\section*{How does a spin 1 relax, and what does that imply for its coherence times?}

\subsection*{Question}

I describe the ground state of an NV$^-$ centre in a nanodiamond as a spin 1 with the three levels $|0\rangle$, $|{+}\rangle$ and $|{-}\rangle$, for $m_s=0,+1,-1$. The environment causes jumps between $|0\rangle$ and each of $|{\pm}\rangle$ at a rate $\Omega$, and between $|{+}\rangle$ and $|{-}\rangle$ at a rate $\gamma$. For two levels with equal rates up and down I know the bound $T_2\le 2T_1$. With three levels I get more than one relaxation time. Which decay rates do the populations have, and what replaces $2T_1$ as the upper limit on $T_2$, for a superposition of $|0\rangle$ with $|{\pm}\rangle$ and for one of $|{+}\rangle$ with $|{-}\rangle$?

\subsection*{Answer}

The populations relax at the two rates $3\Omega$ and $\Omega+2\gamma$. The coherence times obey
\begin{equation}
T_2^{\mathrm{SQ}}\le\frac{2}{3\Omega+\gamma},\qquad
T_2^{\mathrm{DQ}}\le\frac{1}{\Omega+\gamma},
\label{eq:result}
\end{equation}
where SQ (single quantum) means a superposition of $|0\rangle$ with $|{+}\rangle$ or with $|{-}\rangle$, and DQ (double quantum) one of $|{+}\rangle$ with $|{-}\rangle$. The derivation follows.

\subsubsection*{1. Premises and conventions}

\begin{itemize}
\item The three states are orthonormal eigenstates of the spin Hamiltonian $H$ with energies $E_i$. The spin evolves freely, without light or microwave drive.
\item The six transition frequencies $(E_i-E_j)/\hbar$ with $i\neq j$ are nonzero and all different. They and their mutual differences are large compared with every relaxation and dephasing rate.
\item The spin couples weakly to a stationary environment with a short memory, so that the Markovian master equation in its secular form applies.
\item $\Omega$ and $\gamma$ are probabilities per unit time for one jump in one direction. Both directions have the same rate, and $|{+}\rangle$ and $|{-}\rangle$ exchange population with $|0\rangle$ equally fast.
\item $T_2$ is the time in which the modulus of an off-diagonal element $\rho_{ij}=\langle i|\rho|j\rangle$ falls by a factor $e$.
\end{itemize}

\subsubsection*{2. The master equation}

In the secular form, each jump operator collects the transitions of a single frequency. Since the nonzero frequencies are all different, a jump operator with nonzero frequency contains one transition and is proportional to one $|i\rangle\langle j|$. Since the levels are nondegenerate, the operators with zero frequency are diagonal. I write them as $Z_m=\sum_i z_{mi}|i\rangle\langle i|$ with complex numbers $z_{mi}$. The energy shifts caused by the environment are diagonal too and are included in $H$. With $k_{ij}$ for the rate from $j$ to $i$,
\begin{equation}
\begin{split}
\dot\rho={}&-\frac{i}{\hbar}[H,\rho]
+\sum_{i\ne j}k_{ij}\Big(|i\rangle\langle j|\rho|j\rangle\langle i|
-\tfrac12\big\{|j\rangle\langle j|,\rho\big\}\Big)\\
&+\sum_m\Big(Z_m\rho Z_m^\dagger-\tfrac12\big\{Z_m^\dagger Z_m,\rho\big\}\Big).
\end{split}
\label{eq:master}
\end{equation}
The first sum exchanges population. The second describes pure dephasing, as the next two steps show.

\subsubsection*{3. Populations}

Take the diagonal element $p_i=\rho_{ii}$ of \eqref{eq:master}. The commutator gives zero because $H$ is diagonal. The $Z_m$ terms give $|z_{mi}|^2p_i-|z_{mi}|^2p_i=0$. What remains is a rate equation,
\begin{equation}
\dot p_i=\sum_{j\ne i}\left(k_{ij}p_j-k_{ji}p_i\right).
\end{equation}
With the rates of the premises it reads
\begin{equation}
\frac{d}{dt}\begin{pmatrix}p_0\\p_+\\p_-\end{pmatrix}=
\begin{pmatrix}-2\Omega&\Omega&\Omega\\
\Omega&-\Omega-\gamma&\gamma\\
\Omega&\gamma&-\Omega-\gamma\end{pmatrix}
\begin{pmatrix}p_0\\p_+\\p_-\end{pmatrix}.
\label{eq:rate}
\end{equation}
Two combinations decouple. In the first row, $p_++p_-=1-p_0$, so
\begin{equation}
\dot p_0=-2\Omega p_0+\Omega(1-p_0)=-3\Omega\left(p_0-\tfrac13\right).
\end{equation}
Subtracting the third row from the second cancels $p_0$ and leaves
\begin{equation}
\frac{d}{dt}(p_+-p_-)=-(\Omega+\gamma)(p_+-p_-)-\gamma(p_+-p_-)
=-(\Omega+2\gamma)(p_+-p_-).
\end{equation}
The relaxation rates are therefore
\begin{equation}
\lambda_1=3\Omega,\qquad \lambda_2=\Omega+2\gamma .
\label{eq:lambda}
\end{equation}
The third eigenvalue of the matrix is zero and belongs to the conserved total population. Using $p_\pm=\tfrac12(1-p_0)\pm\tfrac12(p_+-p_-)$, the full solution is
\begin{equation}
\begin{split}
p_0(t)&=\tfrac13+\left[p_0(0)-\tfrac13\right]e^{-\lambda_1t},\\
p_\pm(t)&=\tfrac13-\tfrac12\left[p_0(0)-\tfrac13\right]e^{-\lambda_1t}
\pm\tfrac12\left[p_+(0)-p_-(0)\right]e^{-\lambda_2t}.
\end{split}
\label{eq:solution}
\end{equation}

This shows how to separate the two rates. If the spin starts in $|0\rangle$, then $p_+(0)=p_-(0)=0$ and
\begin{equation}
p_0(t)-p_+(t)=e^{-\lambda_1t}.
\label{eq:read1}
\end{equation}
If it starts in $|{+}\rangle$, then
\begin{equation}
p_+(t)-p_-(t)=e^{-\lambda_2t}.
\label{eq:read2}
\end{equation}
The first signal does not contain $\gamma$. A spin prepared in $|0\rangle$ feeds $|{+}\rangle$ and $|{-}\rangle$ equally, so jumps between these two cause no net change.

\subsubsection*{4. Coherences}

Now take an off-diagonal element $\rho_{ij}$ with $i\ne j$. A term $|a\rangle\langle b|\rho|b\rangle\langle a|=\rho_{bb}|a\rangle\langle a|$ is diagonal and contributes nothing. The anticommutators remain. They remove $\rho_{ij}$ at half the total rate of leaving $i$ plus half the total rate of leaving $j$. With
\begin{equation}
\Gamma_i=\sum_{a\ne i}k_{ai}
\end{equation}
the first sum in \eqref{eq:master} thus gives $-\tfrac12(\Gamma_i+\Gamma_j)\rho_{ij}$.

Each dephasing operator multiplies $\rho_{ij}$ by
\begin{equation}
z_{mi}z_{mj}^*-\tfrac12|z_{mi}|^2-\tfrac12|z_{mj}|^2
=-\tfrac12|z_{mi}-z_{mj}|^2+i\,\mathrm{Im}\left(z_{mi}z_{mj}^*\right).
\end{equation}
This follows from $|z_{mi}-z_{mj}|^2=|z_{mi}|^2+|z_{mj}|^2-2\,\mathrm{Re}(z_{mi}z_{mj}^*)$. The imaginary part, like the commutator with $H$, turns the phase of $\rho_{ij}$ and leaves its modulus unchanged. The modulus decays exponentially with
\begin{equation}
\frac{1}{T_2^{(ij)}}=\frac{\Gamma_i+\Gamma_j}{2}
+\frac12\sum_m|z_{mi}-z_{mj}|^2\;\ge\;\frac{\Gamma_i+\Gamma_j}{2}.
\label{eq:T2}
\end{equation}
Equality holds when every dephasing operator acts alike on the two levels, $z_{mi}=z_{mj}$.

It remains to count the exits. From $|0\rangle$ there are two at rate $\Omega$. From $|{+}\rangle$ there is one at rate $\Omega$ and one at rate $\gamma$, and likewise from $|{-}\rangle$:
\begin{equation}
\Gamma_0=2\Omega,\qquad \Gamma_+=\Gamma_-=\Omega+\gamma .
\end{equation}
Inserting these into \eqref{eq:T2} gives
\begin{equation}
\frac1{T_2^{\mathrm{SQ}}}\ge\frac{2\Omega+(\Omega+\gamma)}{2}=\frac{3\Omega+\gamma}{2},
\qquad
\frac1{T_2^{\mathrm{DQ}}}\ge\frac{2(\Omega+\gamma)}{2}=\Omega+\gamma ,
\end{equation}
which is \eqref{eq:result}.

As an example of the dephasing term, let one operator be $Z=s\,(|{+}\rangle\langle{+}|-|{-}\rangle\langle{-}|)$ with real $s$, which is noise proportional to $S_z$. By \eqref{eq:T2} it adds $s^2/2$ to the SQ rate and $2s^2$ to the DQ rate. This operator thus contributes four times as much to the DQ rate as to the SQ rate.

\subsubsection*{5. What became of $2T_1$}

For two levels with rate $k$ in each direction, the population difference decays at $2k$, so $T_1=1/(2k)$. Each level has the exit rate $k$, and \eqref{eq:T2} gives $1/T_2\ge k$. This is your bound $T_2\le2T_1$.

For the spin 1, suppose you take $T_1=1/\lambda_1=1/(3\Omega)$ from the decay of $|0\rangle$. Three statements follow from \eqref{eq:result}.

\begin{itemize}
\item For SQ coherence, $2T_1=2/(3\Omega)$ is still an upper bound, but for $\gamma>0$ it is too generous. The limit in \eqref{eq:result} is smaller by the factor $3\Omega/(3\Omega+\gamma)$. The reason is that the coherence of $|0\rangle$ with $|{\pm}\rangle$ is damped by jumps from $|{\pm}\rangle$ to $|{\mp}\rangle$, whose rate $\gamma$ does not appear in \eqref{eq:read1}.
\item For DQ coherence, $2T_1$ is not a bound when $\gamma<\Omega/2$, because then $1/(\Omega+\gamma)>2/(3\Omega)$.
\item The DQ limit is longer than the SQ limit when $\gamma<\Omega$ and shorter when $\gamma>\Omega$, since $(3\Omega+\gamma)/2-(\Omega+\gamma)=(\Omega-\gamma)/2$.
\end{itemize}

You can also write the limits with the two relaxation rates themselves. Solving \eqref{eq:lambda} gives
\begin{equation}
\Omega=\frac{\lambda_1}{3},\qquad
\gamma=\frac12\left(\lambda_2-\frac{\lambda_1}{3}\right),
\label{eq:invert}
\end{equation}
and therefore
\begin{equation}
\frac1{T_2^{\mathrm{SQ}}}\ge\frac{5\lambda_1}{12}+\frac{\lambda_2}{4},
\qquad
\frac1{T_2^{\mathrm{DQ}}}\ge\frac{\lambda_1}{6}+\frac{\lambda_2}{2}.
\end{equation}
Because $\gamma$ cannot be negative, data described by this model must satisfy $\lambda_2\ge\lambda_1/3$.

The plot below shows the two limits of \eqref{eq:result} in units of $1/\Omega$ as functions of $\gamma/\Omega$, together with $2T_1=2/(3\Omega)$. The SQ limit equals $2T_1$ only at $\gamma=0$ and lies below it everywhere else. The DQ limit starts above $2T_1$, drops below it at $\gamma=\Omega/2$ and becomes the shorter of the two limits beyond $\gamma=\Omega$.

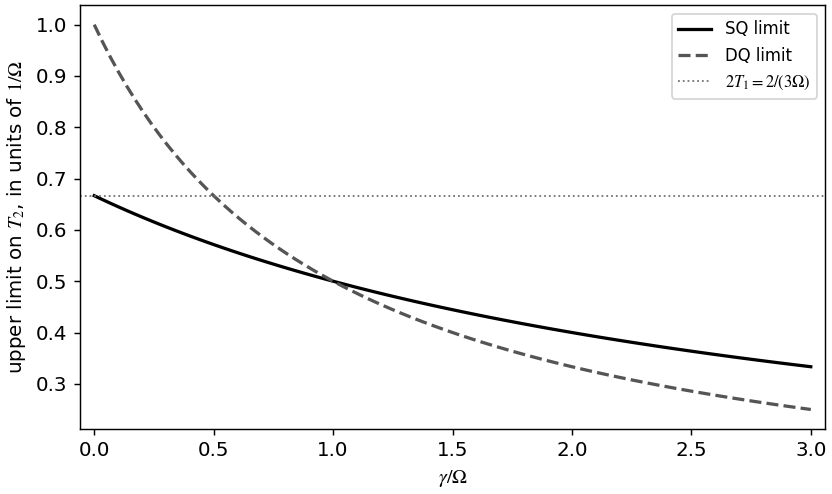

\subsubsection*{6. Numbers for a model NV$^-$ centre in a nanodiamond}

Consider a model centre at 300 K that fulfils the premises of section 1. Let its largest transition frequency be an assumed 3 GHz. For an environment in thermal equilibrium, detailed balance sets the ratio of the upward to the downward rate to $e^{-h\nu/k_{\mathrm B}T}$ for a transition of frequency $\nu$. Here this ratio falls short of 1 by at most 0.048\,\%, and I set it to 1.

Let the signal \eqref{eq:read1} decay with an assumed time constant $1/\lambda_1=0.6$ ms, and the signal \eqref{eq:read2} with an assumed $1/\lambda_2=0.2$ ms. Equation \eqref{eq:invert} then gives
\begin{equation}
\Omega=0.556\ \mathrm{ms}^{-1},\qquad
\gamma=2.22\ \mathrm{ms}^{-1},
\end{equation}
and the coherence limits are
\begin{equation}
T_2^{\mathrm{SQ}}\le 0.514\ \mathrm{ms},\qquad
T_2^{\mathrm{DQ}}\le 0.360\ \mathrm{ms}.
\end{equation}
Twice the decay time of $|0\rangle$ would have suggested 1.20 ms. In this model $\gamma$ exceeds $\Omega$, so the DQ limit is the shorter of the two, and both lie below half of that value.